Promotion energy of a tetrahedral sp-valent centre

1. Model and conventions

A centre A carries the four valence orbitals s, p_x, p_y and p_z. Four hydrogen atoms, each with one s orbital h_i, lie at equal distances from it along the unit vectors

n₁ = (1, 1, 1)/√3, n₂ = (1, −1, −1)/√3,
n₃ = (−1, 1, −1)/√3, n₄ = (−1, −1, 1)/√3.

The component of n_i along α = x, y, z is written n_iα. The tight-binding model of this AH₄ unit rests on four premises.

(P1) The eight orbitals are real and orthonormal, and the electrons move independently under a spin-independent Hamiltonian Ĥ. The on-site energies are ε_s and ε_p on the centre and ε_H on each hydrogen. The splitting δ = ε_p − ε_s is positive. Ĥ has no elements between different orbitals of the centre and none between different hydrogens.

(P2) The hopping elements have the two-centre form ⟨s|Ĥ|h_i⟩ = ssσ and ⟨p_α|Ĥ|h_i⟩ = n_iα spσ. Thus spσ belongs to a p orbital whose positive lobe points at the hydrogen. The magnitudes β_s = |ssσ| and β_p = |spσ| are both nonzero.

(P3) Eight electrons fill the four lowest levels in pairs. N_s is the resulting population of the s orbital and N_p that of the three p orbitals together, both summed over spin.

(P4) The population of the centre, N_A = N_s + N_p, is prescribed, with 2 < N_A < 6. It is reached by adjusting ε_H relative to the levels of the centre at fixed δ. For a centre with four valence electrons, neutrality of every atom means N_A = 4.

The promotion energy is the on-site energy of the bonded centre minus that of the same number of electrons in the reference configuration, which has 2 electrons in s and N_A − 2 in p:

U_prom = ε_s N_s + ε_p N_p − [2ε_s + (N_A − 2)ε_p]. (1)

Both terms count N_A electrons, so a common shift of ε_s and ε_p drops out of (1). To strengthen the bonds means here to multiply β_s and β_p by a common growing factor λ at fixed δ and N_A.

2. Statement

Define the level offsets and the two splittings

D_s = ε_H − ε_s, D_p = ε_H − ε_p = D_s − δ,
R_s = √(D_s² + 16β_s²), R_p = √(D_p² + 16β_p²/3).

Under (P1) to (P3), the s orbital couples to the hydrogen combination of symmetry a₁ with the element 2 ssσ. Each p orbital couples to one combination of symmetry t₂ with the element (2/√3) spσ. The populations are

N_s = 1 + D_s/R_s, N_p = 3(1 + D_p/R_p). (2)

Premise (P4) fixes a unique value of ε_H − ε_s, and the promotion energy is

U_prom = δ ΔN_p = δ(2 − N_s), (3)

where ΔN_p = N_p − (N_A − 2) is the number of electrons moved from s to p.

As the bonds strengthen, U_prom rises strictly, starting from 0 in the limit λ → 0. For N_A = 4 it tends to δ = ε_p − ε_s as λ → ∞, and the centre passes from s²p² to sp³.

Sections 3 and 4 each prove these statements, and each adds a supplement. The first gives closed bounds for N_A = 4:

1 − δ/√(δ² + 16β_s²) < U_prom/δ < 1 − δ/√(δ² + W²), (4)

with W = 4β_s + 4β_p/(3√3). The second gives the rate of rise for any N_A allowed by (P4):

λ dU_prom/dλ = δ² χ_s χ_p/(χ_s + χ_p), (5)

with χ_s = 16β_s²/R_s³ and χ_p = 16β_p²/R_p³.

3. First derivation: symmetry orbitals and eigenvectors

Step 1. Splitting the Hamiltonian. Form the combinations

φ₀ = (h₁ + h₂ + h₃ + h₄)/2,
φ_x = (h₁ + h₂ − h₃ − h₄)/2,
φ_y = (h₁ − h₂ + h₃ − h₄)/2,
φ_z = (h₁ − h₂ − h₃ + h₄)/2.

The four sign patterns are mutually orthogonal, so these orbitals are orthonormal. The operations of the tetrahedral group permute the hydrogens and leave φ₀ unchanged, so φ₀ has symmetry a₁, like s. The coefficient of h_i in φ_α is (√3/2)n_iα, so the three φ_α transform like the p_α and have symmetry t₂.

Within the hydrogen orbitals Ĥ is ε_H times the unit matrix, and it keeps that form in the new basis. Premise (P2) gives the couplings

⟨s|Ĥ|φ₀⟩ = 4 × (1/2) ssσ = 2 ssσ,
⟨p_α|Ĥ|φ_α⟩ = (√3/2) spσ Σ_i n_iα² = (2/√3) spσ,

since each n_iα² equals 1/3. Every other element between the centre and a φ contains the scalar product of two different sign patterns and vanishes. The 8 × 8 problem therefore separates into one a₁ block and three identical t₂ blocks. Written row by row, with the orbital of the centre first, each block has the form

[[ε, V], [V, ε + D]].

For a₁ the entries are ε = ε_s, D = D_s and V = 2 ssσ. For t₂ they are ε = ε_p, D = D_p and V = (2/√3) spσ.

Step 2. Solving one block. Put R = √(D² + 4|V|²), which equals R_s for a₁ and R_p for t₂. Define an angle θ by cos θ = D/R and (R/2) sin θ = V. The block is then (ε + D/2) times the unit matrix plus

(R/2) [[−cos θ, sin θ], [sin θ, cos θ]].

By the angle-difference formulas, the matrix in brackets sends the vector (cos(θ/2), −sin(θ/2)) into its negative. Its trace is zero, so its other eigenvalue is +1. Since ε + D = ε_H, the two levels of the block are

E_± = ε_H + (−D ± R)/2. (6)

The weight of the lower state on the centre is

cos²(θ/2) = (1 + D/R)/2.

Step 3. Filling the levels. Because V is nonzero, R exceeds |D|. By (6) each block has one level below ε_H and one above it. The four lower states are therefore the four lowest of the whole unit, and they take the eight electrons. Two electrons in the a₁ state give N_s = 2 × (1 + D_s/R_s)/2. Six electrons in the t₂ states give N_p = 6 × (1 + D_p/R_p)/2. These are the populations (2).

Step 4. Imposing the population. Take the two cosines as unknowns,

u = D_s/R_s = N_s − 1, w = D_p/R_p = N_p/3 − 1.

With q = N_A − 4, premise (P4) reads u + 3w = q, so that w = (q − u)/3. Introduce f(x) = x/√(1 − x²), which rises strictly from −∞ to +∞ on the interval −1 < x < 1. Solving the definitions of u and w for the offsets gives

D_s = 4β_s f(u), D_p = (4β_p/√3) f(w).

The offsets must differ by δ. The problem thus reduces to one equation for u:

F(u) ≡ 4β_s f(u) − (4β_p/√3) f((q − u)/3) = δ. (7)

Since |q| < 2, the argument (q − u)/3 stays a finite distance from ±1, and the second term is bounded. Both terms, taken with their signs, increase with u. Hence F rises strictly from −∞ to +∞ as u runs from −1 to 1, and (7) has one root. That root fixes D_s = ε_H − ε_s uniquely.

Step 5. The promotion energy. Substituting N_p = N_A − N_s turns the on-site energy into ε_p N_A − δN_s. The reference energy in (1) is ε_p N_A − 2δ. Their difference is

U_prom = δ(2 − N_s) = δ(1 − u).

Because 2 − N_s = N_p − (N_A − 2), this is (3).

Step 6. Dependence on bond strength. F is proportional to λ. If F₁ denotes the function at λ = 1, equation (7) becomes F₁(u) = δ/λ. As λ grows the right side falls, so u falls and U_prom rises strictly. For λ → 0 the right side diverges, so u → 1 and U_prom → 0. For λ → ∞ the root approaches the zero u_∞ of F₁, and

U_prom → δ(1 − u_∞). (8)

For N_A = 4, equation (7) takes the form

4β_s u/√(1 − u²) + (4β_p/√3) u/√(9 − u²) = δ. (9)

Its left side vanishes at u = 0, so u_∞ = 0. In that limit N_s → 1, N_p → 3 and U_prom → δ.

Step 7. The bounds. The root of (9) is positive, so the second term on the left is positive and 4β_s f(u) < δ. Also √(9 − u²) > 3√(1 − u²), so the left side is smaller than W f(u), and δ < W f(u). Inverting f in both inequalities gives

δ/√(δ² + W²) < u < δ/√(δ² + 16β_s²).

With U_prom/δ = 1 − u, this is (4). The left side of (9) has slope W at u = 0, so the deficit δ − U_prom = δu approaches δ²/W asymptotically as λ → ∞.

4. Second derivation: the Green function of the centre

Step 1. Eliminating the hydrogens. Keep the atomic basis. Let Ĥ_A be the diagonal 4 × 4 matrix of the centre, with entries ε_s, ε_p, ε_p, ε_p. Let T be the matrix of hopping elements, with rows labelled by the orbitals of the centre and columns by the hydrogens, and let Tᵀ be its transpose. The Green function G(E) = (E − Ĥ)⁻¹, at complex energy E, has a centre block G_AA and a hydrogen-centre block G_HA. They obey

(E − Ĥ_A) G_AA − T G_HA = 1,
(E − ε_H) G_HA − Tᵀ G_AA = 0.

Solving the second equation for G_HA and inserting it in the first gives

G_AA = [E − Ĥ_A − TTᵀ/(E − ε_H)]⁻¹.

Step 2. Summing the two-hop paths. An element of TTᵀ is a sum over paths that leave the centre, visit one hydrogen and return. The bond directions satisfy the sum rules

Σ_i n_iα = 0,
Σ_i n_iα n_iα′ = 4/3 for α = α′, and 0 otherwise. (10)

By the first rule, the paths from s to p_α cancel. By the second, so do the paths between different p orbitals. TTᵀ is therefore diagonal, with entries

M_s = 4β_s², M_p = 4β_p²/3.

For an orbital ν of the centre, M_ν = ⟨ν|(Ĥ − ε_ν)²|ν⟩ is the second moment of its local density of states. Its square root is the norm of the hydrogen part of Ĥ|ν⟩, which gives the coupling magnitudes 2β_s and 2β_p/√3. The diagonal elements of G are continued fractions that end at the second level:

G_νν(E) = 1/[E − ε_ν − M_ν/(E − ε_H)] = (E − ε_H)/P_ν(E), (11)

where P_ν(E) = (E − ε_ν)(E − ε_H) − M_ν.

Step 3. Locating the Fermi level. The determinant formula for a block matrix gives

det(E − Ĥ) = (E − ε_H)⁴/det G_AA = P_s(E) P_p(E)³.

Each quadratic P_ν is positive for large real |E| and equals −M_ν < 0 at E = ε_H. It thus has one root on either side of ε_H. Counted with multiplicity, four eigenvalues lie below ε_H and four above, so ε_H serves as the Fermi level for eight electrons.

Step 4. The population as an integral. For an eigenvalue E_k different from ε_H,

∫₀^∞ Re[1/(ε_H + iη − E_k)] dη = (π/2) sign(ε_H − E_k).

One plus 2/π times this integral equals 2 for an occupied level and 0 for an empty one. Multiply by the weight of orbital ν in level k and sum over k. The weights add up to one, and the weighted sum of 1/(E − E_k) is G_νν(E). The population of the orbital is therefore

ρ_ν = 1 + (2/π) ∫₀^∞ Re G_νν(ε_H + iη) dη. (12)

Drop the index ν for the moment and write D = ε_H − ε_ν. Equation (11) gives G = iη/(iDη − η² − M), whose real part is

Re G = Dη²/[(η² + M)² + D²η²] = D/[(η − M/η)² + D² + 4M].

Call J the integral of 1/[(η − M/η)² + D² + 4M] over positive η. The substitution η → M/η leaves the denominator unchanged and shows that J is also the integral of the same function times M/η². Add the two forms and put v = η − M/η. Then dv = (1 + M/η²)dη, and v runs over the whole real axis:

J = (1/2) ∫ dv/(v² + D² + 4M) = (π/2)/√(D² + 4M).

Equation (12) becomes

ρ_ν = 1 + (2/π)DJ = 1 + D/√(D² + 4M).

With 4M_s = 16β_s² for the s orbital and 4M_p = 16β_p²/3 for each of the three p orbitals, this gives (2).

Step 5. Imposing the population. Differentiating (2) at fixed hopping gives the responses

∂N_s/∂ε_H = 16β_s²/R_s³ = χ_s,
∂N_p/∂ε_H = 16β_p²/R_p³ = χ_p.

Both are positive. The sum N_s + N_p therefore rises strictly with ε_H, from 0 at ε_H → −∞ to 8 at ε_H → +∞, and takes the value N_A once. At that point the on-site energy is ε_s N_A + δN_p, and the reference energy is ε_s N_A + δ(N_A − 2). Their difference is δ ΔN_p, which is (3).

Step 6. The rate of rise. Each population in (2) depends on its offset D and on λ through the ratio D/λ. At fixed offsets, therefore,

λ ∂N_s/∂λ = −D_s χ_s, λ ∂N_p/∂λ = −D_p χ_p.

Hold ε_s and ε_p fixed, and let X = λ dε_H/dλ be the shift that keeps N_A constant. The condition is

χ_s(X − D_s) + χ_p(X − D_p) = 0,

so X = (χ_s D_s + χ_p D_p)/(χ_s + χ_p). With D_s − D_p = δ it follows that

λ dN_p/dλ = χ_p(X − D_p) = δ χ_s χ_p/(χ_s + χ_p).

Multiplication by δ gives (5). The right side is positive, so U_prom rises strictly.

Step 7. The limits. Since 0 < N_s < 2, the constraint gives

|D_p|/R_p = |N_A − 3 − N_s|/3 < κ, where κ = (|N_A − 4| + 1)/3 < 1.

Hence |D_p| < (4β_p/√3) κ/√(1 − κ²), which tends to zero with λ. In the weak-bond limit D_p → 0, and both D_s and R_s tend to δ. From (2) and (3),

U_prom = 16 δ β_s²/[R_s(R_s + D_s)],

so U_prom vanishes asymptotically as 8β_s²/δ.

For N_A = 4 the constraint reads D_s/R_s = −3D_p/R_p. The offsets then have opposite signs, and since they differ by δ, 0 < D_s < δ. With R_s > 4β_s this gives 0 < N_s − 1 < δ/(4β_s), or

δ − δ²/(4β_s) < U_prom < δ.

Thus U_prom → δ as λ → ∞, which completes the second proof.

5. What each route assumes

Both routes use (P1) to (P4) and the definition (1). Orthonormality makes each population a sum of squared coefficients. Nonzero hopping places ε_H strictly between the filled and the empty levels. The fixed splitting δ leaves one adjustable offset for the one constraint. The populations (2) need (P1) to (P3), while (3) and the dependence on λ need (P4) as well.

The first route assumes tetrahedral symmetry and that the centre and the hydrogens each supply one a₁ orbital and one t₂ set. This makes the blocks 2 × 2. Its method does not need the hydrogens to be uncoupled. A common element γ between every pair of hydrogens leaves the φ orbitals as eigenvectors of the hydrogen block, with energies ε_H + 3γ for φ₀ and ε_H − γ for each φ_α. Equation (2) then holds with

D_s = ε_H + 3γ − ε_s, D_p = ε_H − γ − ε_p,

provided the lower level of each block lies below the upper level of every other. The right side of (7) becomes δ + 4γ, while the prefactor in (3) remains δ.

The second route constructs no eigenvectors and uses no group representations. It assumes that the hydrogen block is ε_H times the unit matrix, so that one factor 1/(E − ε_H) serves for all paths. The geometry enters through the sum rules (10). The method therefore extends to Z > 4 equal bonds whose directions sum to zero and obey the second rule with Z/3 in place of 4/3, as the six directions of an octahedron do. The moments become M_s = Zβ_s² and M_p = Zβ_p²/3. The determinant gains the factor (E − ε_H) to the power Z − 4. The added levels at ε_H have no weight on the centre, because (11) has no pole there. The formula for ρ_ν then holds for any electron count from 8 to 2Z.

6. A neutral centre: a model of silane

Take a model of the SiH₄ type with N_A = 4 and the assumed parameters δ = 6 eV, β_s = 3 eV and β_p = 3.5 eV. All values in this section are those of the model.

Equation (9) has the root u = 0.382. The offsets are D_s = 4.96 eV and D_p = −1.04 eV. Measured from ε_H, the filled levels (6) lie at −8.97 eV for a₁ and −3.56 eV for t₂. The populations are N_s = 1.382 and N_p = 2.618, so that

U_prom = 3.71 eV.

By (5), the rate of rise at this point is λ dU_prom/dλ = 2.00 eV. Scaling both hopping magnitudes by λ gives the following values of U_prom/δ from (9), with the bounds (4).

λ       lower bound    U_prom/δ    upper bound
1/4     0.106          0.126       0.147
1/2     0.293          0.352       0.367
1       0.553          0.618       0.622
2       0.757          0.799       0.800
4       0.876          0.898       0.898

7. A charged unit: a model of the ammonium ion

NH₄⁺ has 5 + 4 − 1 = 8 valence electrons, as (P3) requires. Its five atoms cannot all be neutral, so (P4) must state where the charge lies. Take the assumed parameters δ = 12 eV, β_s = 5 eV and β_p = 6 eV.

With neutral hydrogens, the centre is N⁺, with N_A = 4 and the reference s²p². Equation (9) gives N_s = 1.444 and U_prom = 6.67 eV for the model, and the strong-bond limit is δ.

With a neutral centre, N_A = 5, each hydrogen holds 3/4 of an electron and the reference is s²p³. Equation (7) with q = 1 gives N_s = 1.573 and U_prom = 5.12 eV. This is the smaller value, because a larger N_A requires a higher ε_H, which raises N_s.

For q = 1 the function F is negative at u = 0, so u_∞ is positive and the limit (8) lies below δ. For the assumed parameters the limit is 0.809 δ. In the special case β_p = √3 β_s, the condition F = 0 reduces to u = w, so u_∞ = 1/4 and the promotion energy of the neutral five-electron centre tends to 3δ/4.

The factor λ multiplies both β_s = 5 eV and β_p = 6 eV in the figure, which shows U_prom/δ from (7) for the two populations of the centre at fixed δ = 12 eV. Both curves rise strictly from zero as the bonds strengthen. The one for N_A = 4 stays between the bounds (4) and tends to 1, while the one for N_A = 5 lies below it and levels off at 0.809.

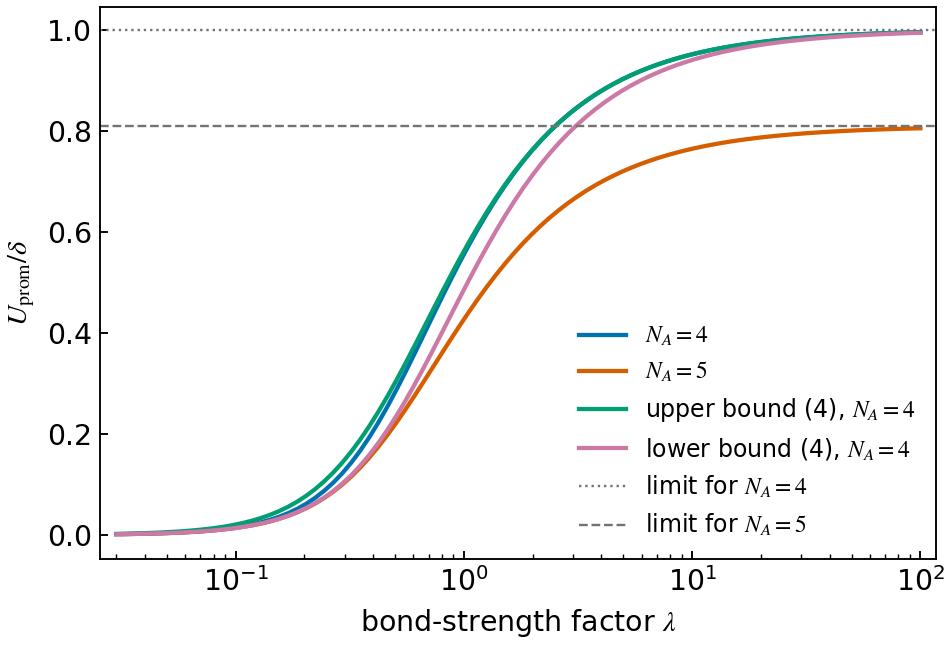

